# Appendix: The equal-energy assumption in the muffin-tin force element

## Conventions and result

Inside a sphere of radius $S$ the potential $V(r)$ is spherical, local and independent of energy, and it diverges at the origin no faster than $1/r$. Outside, $V=0$, and energies are counted from this level. A step of $V$ at the sphere boundary belongs to the force, so $S$ as an integration limit means a point just outside the step.

With $U=\frac{2m}{\hbar^2}V$ and $k^2=\frac{2m}{\hbar^2}E>0$, the regular radial solution outside the sphere is

$$R_l(r)=j_l(kr)\cos\delta_l-n_l(kr)\sin\delta_l ,\qquad n_0(x)=-\frac{\cos x}{x}.$$

If $R_l$ and $R_{l+1}$ belong to the same energy, then

$$\int_0^S R_l\,\frac{dV}{dr}\,R_{l+1}\,r^2dr=\frac{\hbar^2}{2m}\,\sin(\delta_l-\delta_{l+1}). \tag{1}$$

A transition that absorbs a phonon joins states at $E$ and $E+\hbar\omega$. Equation (1) therefore assumes $\hbar\omega=0$. The derivation below keeps two energies, $E_1$ for $R_l$ and $E_2$ for $R_{l+1}$, with wave numbers $k_1$ and $k_2$.

## Where the assumption enters

Let $P=rR_l$, $Q=rR_{l+1}$, $W[f,g]=fg'-f'g$, and

$$F=Q'+\frac{l+1}{r}\,Q .$$

The radial equations are

$$P''=\Big[\frac{l(l+1)}{r^2}+U-k_1^2\Big]P,\qquad Q''=\Big[\frac{(l+1)(l+2)}{r^2}+U-k_2^2\Big]Q .$$

Differentiating $F$ twice and inserting the equation for $Q$ gives

$$F''=\Big[\frac{l(l+1)}{r^2}+U-k_2^2\Big]F+U'Q .$$

Thus $F$ obeys the equation of angular momentum $l$ with the force as a source. Multiplying by $P$ and subtracting $P''F$ yields

$$\frac{d}{dr}W[P,F]=P\,U'Q-(k_2^2-k_1^2)\,PF .$$

Both $P$ and $F$ vanish as $r^{l+1}$ at the origin, so the lower limit gives nothing, and

$$\int_0^S P\,U'Q\,dr=W[P,F]_S+(k_2^2-k_1^2)\int_0^S PF\,dr . \tag{2}$$

This is where the assumption enters: equal energies remove the volume integral.

They also simplify the surface term. Outside the sphere, the recurrence relations of the spherical Bessel functions give

$$F=k_2r\,[\,j_l(k_2r)\cos\delta_{l+1}-n_l(k_2r)\sin\delta_{l+1}] .$$

For $k_1=k_2$, the Wronskian $j_ln_l'-j_l'n_l=1/x^2$ turns $W[P,F]_S$ into $\sin(\delta_l-\delta_{l+1})$, which is equation (1).

## The first correction

The volume integral in (2) can itself be reduced. From the equation for $Q$,

$$(rQ)''=\Big[\frac{l(l+1)}{r^2}+U-k_2^2\Big]rQ+2F .$$

Combining this with the equation for $P$ as before gives

$$2\int_0^S PF\,dr=W[P,rQ]_S+(k_2^2-k_1^2)\int_0^S r\,PQ\,dr .$$

Equation (2) becomes

$$\int_0^S P\,U'Q\,dr=W[P,F]_S+\frac{k_2^2-k_1^2}{2}\,W[P,rQ]_S+\frac{(k_2^2-k_1^2)^2}{2}\int_0^S r\,PQ\,dr . \tag{3}$$

The remaining volume integral is of second order in the energy difference. To first order the element is still a surface term.

Now expand the surface terms in $\Delta k=k_2-k_1$, keeping $\delta_l$ at $E_1$ and $\delta_{l+1}$ at $E_2$. Let $F_0$ and $Q_0$ be the outside forms of $F$ and $Q$ with $k_2$ replaced by $k_1$ and $\delta_{l+1}(E_2)$ retained. Since $F$ depends on $k_2$ and $r$ through the product $k_2r$ at fixed phase,

$$F=F_0+\frac{\Delta k}{k_1}\,rF_0'+O(\Delta k^2).$$

The free radial equation also gives $k_1^2Q_0=-F_0'+(l+1)F_0/r$, and hence

$$k_1^2\,W[P,rQ_0]=-W[P,rF_0']+(l+1)\,W[P,F_0] .$$

To first order the prefactor of $W[P,rQ]_S$ in (3) is $k_1\Delta k$. The two terms with $rF_0'$ cancel, and $W[P,F_0]=\sin(\delta_l-\delta_{l+1})$ remains:

$$\int_0^S R_l\frac{dV}{dr}R_{l+1}r^2dr=\frac{\hbar^2}{2m}\Big[1+(l+1)\frac{\Delta k}{k_1}\Big]\sin\!\big(\delta_l(E_1)-\delta_{l+1}(E_2)\big)+O(\Delta k^2). \tag{4}$$

The sphere radius has dropped out. The interior enters the first-order result through the phase shifts alone.

With $E_1=E$, $E_2=E+\hbar\omega$ and $\sin(\delta_l-\delta_{l+1})\neq0$, the change relative to (1) evaluated at $E$ is, to first order,

$$\eta=\hbar\omega\Big[\frac{l+1}{2E}-\frac{d\delta_{l+1}}{dE}\cot(\delta_l-\delta_{l+1})\Big]. \tag{5}$$

The first term comes from the wave number and the second from the energy dependence of the phase shift.

## Check on a square well

Let $U=-u_0$ for $r<S$ and $U=0$ outside. Then $U'=u_0\,\delta(r-S)$, and the left side of (4), in units of $\hbar^2/2m$, is $u_0S^2R_l(S)R_{l+1}(S)$. The phase shifts follow from continuity of $R_l'/R_l$ at $S$, with $R_l\propto j_l(Kr)$ inside and $K^2=k^2+u_0$.

Take $l=1$ and the assumed values $u_0S^2=$ 12, $k_1S=$ 2 and $k_2S=$ 2.02. The direct value is 0.95317. The sine in (4), without its bracket, gives 0.93464; with the bracket, the result is 0.95334.

$k_2S$ is varied in the plot, with $l=1$, $u_0S^2=$ 12 and $k_1S=$ 2 held fixed. All three curves meet at $k_2=k_1$, where the sine with its bracket touches the direct value and the sine alone crosses it.

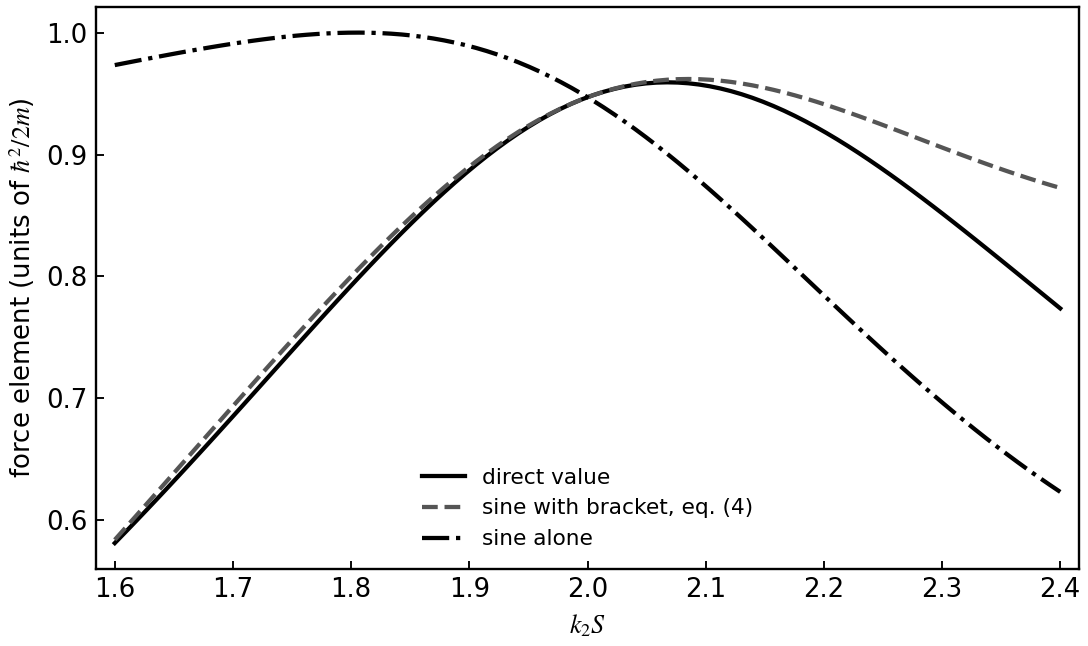

## Size for a model of Mo at the Fermi energy

Consider the coupling of a p wave at $E$ to a d wave at $E+\hbar\omega$, so $l=1$. The electronic part is a model with assumed parameters:

- The Fermi energy lies 8 eV above the potential outside the sphere.
- The p phase shift is −0.1 rad.
- The d phase shift follows a resonance centred at $E_r$, which lies 0.5 eV above the Fermi energy, with full width $\Gamma$ of 2 eV.

For $E<E_r$ the resonance form and its slope are

$$\delta_2=\arctan\frac{\Gamma/2}{E_r-E},\qquad \frac{d\delta_2}{dE}=\frac{\Gamma/2}{(E_r-E)^2+(\Gamma/2)^2}.$$

At the Fermi energy they give $\delta_2=$ 1.11 rad and a slope of 0.800 rad/eV.

Two phonon energies are used. The first belongs to a longitudinal wave along a cube axis in continuum elasticity, $\omega=q\sqrt{C_{11}/\rho}$. The compiled room-temperature value for bcc Mo is $C_{11}=$ 463.7 GPa (Blaschke); the density is assumed to be 10 g/cm³, and $q$ is 2 nm⁻¹. The second is an assumed phonon energy of 30 meV.

| Phonon | $\hbar\omega$ (meV) | Wave-number term (%) | Phase-shift term (%) | $\eta$ (%) |
|---|---|---|---|---|
| Elastic wave | 8.96 | 0.112 | 0.273 | 0.385 |
| Assumed energy | 30 | 0.375 | 0.913 | 1.29 |

Both terms raise the magnitude of the element in this model, and the phase-shift term is the larger. The squared element changes by $2\eta$ to first order, which is 2.58 % for the assumed phonon energy.

Emission replaces $\hbar\omega$ by $-\hbar\omega$ in (5). If the p wave stays at $E$ and the squared elements for d waves at $E+\hbar\omega$ and $E-\hbar\omega$ are averaged with equal weights, the linear correction cancels. The correction to that average then begins at second order, where the volume integral in (3) also appears.